\section*{Tangent-plane distance test and Michelsen's unconstrained form}

\subsection*{Statement}

A solution phase with $c$ components has temperature $T$, pressure $P$ and mole fractions $\mathbf z=(z_1,\dots,z_c)$, all $z_i>0$. Its chemical potentials at any composition $\mathbf w$ are
\begin{equation}
\mu_i(\mathbf w)=C_i(T,P)+RT\ln\bigl[w_i\varphi_i(\mathbf w)\bigr].
\label{eq:mu}
\end{equation}
Here $\varphi_i$ is the fugacity coefficient or, for a solid solution, the activity coefficient. The functions $\ln\varphi_i$ are taken to be smooth and bounded on the whole composition range. The phase is called globally stable if no division of it into portions described by the same functions $\mu_i$, at the same $T$ and $P$, has a lower Gibbs energy.

\textbf{Criterion.} The phase is globally stable if and only if the tangent-plane distance satisfies
\begin{equation}
D(\mathbf w)=\sum_i w_i\bigl[\mu_i(\mathbf w)-\mu_i(\mathbf z)\bigr]\ge 0
\quad\text{for all trial compositions }\mathbf w .
\label{eq:tpd}
\end{equation}

\textbf{Stationary points.} Let $d_i=\ln z_i+\ln\varphi_i(\mathbf z)$. The interior stationary points of $D$ are the solutions of
\begin{equation}
\ln W_i=d_i-\ln\varphi_i(\mathbf w),\qquad w_i=\frac{W_i}{S},\qquad S=\sum_j W_j ,
\label{eq:stat}
\end{equation}
with positive $W_i$ that need not sum to one. At each of them
\begin{equation}
D=-RT\ln S ,
\label{eq:DS}
\end{equation}
and the phase is globally stable if and only if $S\le 1$ at all of them.

\textbf{Unconstrained form.} The same points are the stationary points, over independent $W_i>0$, of
\begin{equation}
t(\mathbf W)=1+\sum_i W_i\bigl[\ln W_i+\ln\varphi_i(\mathbf w)-d_i-1\bigr],
\label{eq:tm}
\end{equation}
and global stability is equivalent to $t\ge 0$ for all $\mathbf W$.

\subsection*{Model for the example}

The example is a model bcc Fe--Cr layer of a magnetic memory stack, held at 700 K with a Cr mole fraction $z=$ 0.20. Strain and interface energies are left out, and the bcc solution is the only phase admitted. It is a regular solution with an assumed interaction parameter $\Omega=$ 15 kJ/mol, so that $a=\Omega/RT=$ 2.58. With $x$ the Cr fraction,
\begin{equation}
\ln\varphi_{\mathrm{Fe}}=a x^2,\qquad \ln\varphi_{\mathrm{Cr}}=a(1-x)^2 .
\label{eq:reg}
\end{equation}
Apart from terms linear in $x$, which cancel in $D$, the molar Gibbs energy divided by $RT$ is
\begin{equation}
g(x)=x\ln x+(1-x)\ln(1-x)+a x(1-x).
\label{eq:g}
\end{equation}
Its slope is
\begin{equation}
h(x)=g'(x)=\ln\frac{x}{1-x}+a(1-2x),
\label{eq:h}
\end{equation}
and the distance from the tangent at $z$ is
\begin{equation}
\frac{D(w)}{RT}=g(w)-g(z)-h(z)(w-z).
\label{eq:Dbin}
\end{equation}

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} It tests the curvature of $g$ at the composition of the layer:
\begin{equation}
g''(z)=\frac{1}{z(1-z)}-2a .
\label{eq:hess}
\end{equation}
Here $RT\,g''(z)=$ 6380 J/mol, which is positive. Since $D$ and its first derivative vanish at $w=z$, the attempt concludes
\begin{equation}
g''(z)>0\;\Longrightarrow\; D(w)\ge 0\ \text{for all } w
\qquad\text{(false)}.
\label{eq:false}
\end{equation}
It then places the limit of global stability where $g''$ vanishes, at
\begin{equation}
x_s=\frac12\left(1-\sqrt{1-\frac2a}\right),
\label{eq:xs}
\end{equation}
which is 0.263. As $z$ lies below $x_s$, the wrong answer is that the layer is globally stable as one bcc solution and that the equilibrium fraction of a second, Cr-rich solution is zero.

\subsection*{The symptom}

Equation \eqref{eq:g} is symmetric, $g(1-x)=g(x)$. For the mirror composition $w=1-z$, equation \eqref{eq:Dbin} therefore reduces to
\begin{equation}
D(1-z)=-RT\,(1-2z)\,h(z).
\label{eq:mirror}
\end{equation}
With $h(z)=$ 0.160 this is −559 J/mol. A single trial composition with $D<0$ contradicts the claim that $D\ge0$ for all $w$.

\subsection*{The faulty line}

The fault is the implication \eqref{eq:false}. Taylor's theorem gives
\begin{equation}
D(w)=\tfrac12 RT\,g''(z)(w-z)^2+o\bigl((w-z)^2\bigr),
\label{eq:taylor}
\end{equation}
so a positive curvature secures $D>0$ in some neighbourhood of $z$, apart from $z$ itself, and says nothing about distant $w$. The converse does hold: if $D\ge0$ everywhere, then \eqref{eq:taylor} requires $g''(z)\ge0$. The Hessian test is thus necessary but not sufficient. A state that passes it with $g''(z)>0$ and fails \eqref{eq:tpd} is metastable.

\subsection*{The mended derivation}

\textbf{Criterion.} Let $G(\mathbf w)=\sum_i w_i\mu_i(\mathbf w)$ be the molar Gibbs energy. The tangent plane $\sum_i w_i\mu_i(\mathbf z)$ is linear in $\mathbf w$ and equals $G(\mathbf z)$ at $\mathbf w=\mathbf z$. If one mole is divided into amounts $\beta_j$ with compositions $\mathbf w^{(j)}$, where $\sum_j\beta_j=1$ and $\sum_j\beta_j\mathbf w^{(j)}=\mathbf z$, then
\begin{equation}
\sum_j\beta_jG(\mathbf w^{(j)})-G(\mathbf z)=\sum_j\beta_jD(\mathbf w^{(j)}).
\label{eq:split}
\end{equation}
If $D\ge0$ everywhere, no division lowers the Gibbs energy.

Conversely, let $D(\mathbf w)<0$ for some $\mathbf w$. Separate a small amount $\varepsilon$ of that composition. The rest has composition $\mathbf y=(\mathbf z-\varepsilon\mathbf w)/(1-\varepsilon)$, which is admissible for small $\varepsilon$ because all $z_i>0$. By the Gibbs--Duhem relation at constant $T$ and $P$,
\begin{equation}
dD=\sum_i\bigl[\mu_i(\mathbf w)-\mu_i(\mathbf z)\bigr]dw_i ,
\label{eq:dD}
\end{equation}
so $D$ and its first derivatives vanish at $\mathbf z$, and $D(\mathbf y)$ is of order $\varepsilon^2$. The change \eqref{eq:split} is then $\varepsilon D(\mathbf w)+O(\varepsilon^2)$, which is negative for small enough $\varepsilon$. The phase is not globally stable.

\textbf{Stationary points.} The $dw_i$ in \eqref{eq:dD} sum to zero. Hence $dD=0$ for all allowed changes if and only if $\mu_i(\mathbf w)-\mu_i(\mathbf z)$ has the same value $RTk$ for every $i$:
\begin{equation}
\ln w_i+\ln\varphi_i(\mathbf w)-d_i=k .
\label{eq:k}
\end{equation}
Setting $W_i=w_i e^{-k}$ turns this into \eqref{eq:stat}. Summation gives $S=e^{-k}$, and \eqref{eq:tpd} gives $D=RTk\sum_iw_i=RTk=-RT\ln S$, which is \eqref{eq:DS}.

These points suffice for the test. $D$ is continuous on the closed composition range and so has a minimum there. At a boundary point some $w_i$ are zero. On moving from it towards $\mathbf z$ those $w_i$ increase, and their terms $\ln w_i$ in \eqref{eq:dD} make the initial slope of $D$ tend to $-\infty$. The minimum is therefore interior and stationary, and $D\ge0$ everywhere if and only if $S\le1$ at every solution.

\textbf{Unconstrained form.} The $\varphi_i$ depend on the ratios of the $W_j$, and the Gibbs--Duhem relation gives $\sum_iW_i\,\partial\ln\varphi_i/\partial W_j=0$. Hence
\begin{equation}
\frac{\partial t}{\partial W_j}=\ln W_j+\ln\varphi_j(\mathbf w)-d_j ,
\label{eq:grad}
\end{equation}
which vanishes exactly when \eqref{eq:stat} holds. Inserting $W_i=Sw_i$ in \eqref{eq:tm} gives
\begin{equation}
t=1+S\left[\frac{D(\mathbf w)}{RT}+\ln S-1\right].
\label{eq:ray}
\end{equation}
At fixed $\mathbf w$ this is convex in $S$, with its minimum at $\ln S=-D/RT$ and the minimum value $1-e^{-D/RT}$. That value has the sign of $D$, so $t\ge0$ for all $\mathbf W$ if and only if $D\ge0$ for all $\mathbf w$.

\textbf{Application.} Subtracting the Fe equation in \eqref{eq:stat} from the Cr equation, with \eqref{eq:reg}, leaves
\begin{equation}
h(w)=h(z).
\label{eq:roots}
\end{equation}
Since $a>2$, $h$ rises up to $x_s$, falls from $x_s$ to $1-x_s$ and rises again. Equation \eqref{eq:roots} therefore has at most three roots, one on each stretch. All three exist here:
\begin{center}
\begin{tabular}{lllll}
Cr fraction $w$ & $W_{\mathrm{Fe}}$ & $W_{\mathrm{Cr}}$ & $S$ & $D$ (J/mol)\\
\hline
0.20 (the layer itself) & 0.800 & 0.20 & 1 & 0\\
0.342 & 0.656 & 0.341 & 0.9971 & 17.1\\
0.904 & 0.108 & 1.02 & 1.124 & −682
\end{tabular}
\end{center}
The second root is a maximum of $D$, because $h$ falls there. The third is a minimum with $S>1$ and $t=1-S=$ −0.124. The layer is not globally stable. As it passes the Hessian test, it is metastable.

The search for stationary points through \eqref{eq:roots} is illustrated by the tangent-plane distance $D(w)$, plotted from \eqref{eq:Dbin} for the layer with $z=$ 0.20 at 700 K and $\Omega=$ 15 kJ/mol. The curve has a local minimum at $D=0$ at the layer's own composition, passes over a low maximum and then falls far below zero, to its lowest value at $w=$ 0.904.

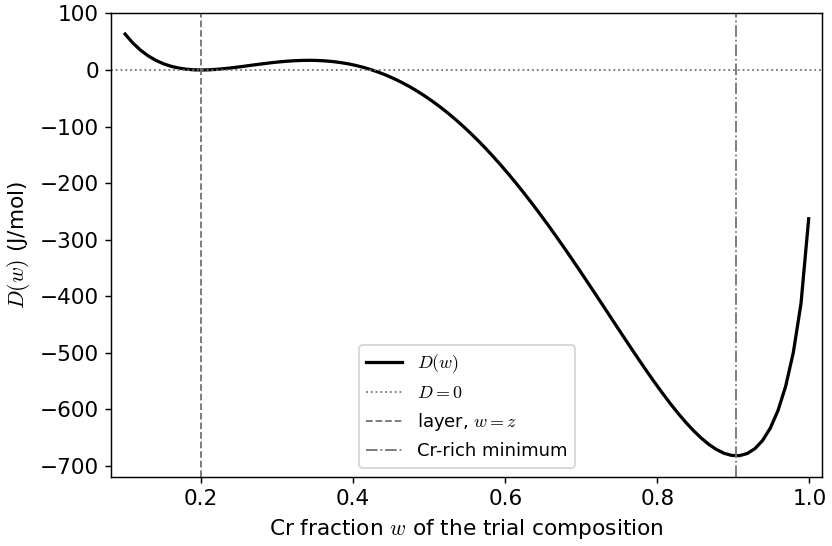

\subsection*{Size of the error}

\textbf{Distance.} The attempt puts the lowest value of $D$ at zero. In the model it is −682 J/mol, counted per mole of Cr-rich solution when an infinitesimal amount separates.

\textbf{Limit of stability.} As $h\to-\infty$ for $x\to0$ and $h(x_s)>h(\tfrac12)=0$, there is one root $x_b<x_s$ of
\begin{equation}
\ln\frac{x_b}{1-x_b}+a(1-2x_b)=0 ,
\label{eq:xb}
\end{equation}
namely 0.128. By the signs of $h$, the lowest value of $g$ is reached at $x_b$ and $1-x_b$.

For $x_b<z<\tfrac12$, $h(z)>0$, and \eqref{eq:mirror} proves that the solution is not globally stable. For $z\le x_b$ it is: convexity of $g$ up to $x_b$ keeps $g$ on or above the tangent there, and beyond $x_b$ the tangent does not rise while $g\ge g(x_b)$. The correct limit is thus $x_b$, not $x_s$. The attempt overstates it by 0.135 in mole fraction, and it misjudges every composition between $x_b$ and $x_s$.

\textbf{Phase amounts.} No division can have a mean $g$ below $g(x_b)$, and a mixture of solutions $x_b$ and $1-x_b$ attains this value. The balance of Cr gives the Cr-rich fraction
\begin{equation}
f=\frac{z-x_b}{1-2x_b},
\label{eq:lever}
\end{equation}
which is 0.0964, where the attempt gives zero. The Gibbs energy of the layer changes on separation by $RT[g(x_b)-g(z)]=$ −39.9 J/mol of alloy, which the attempt also misses.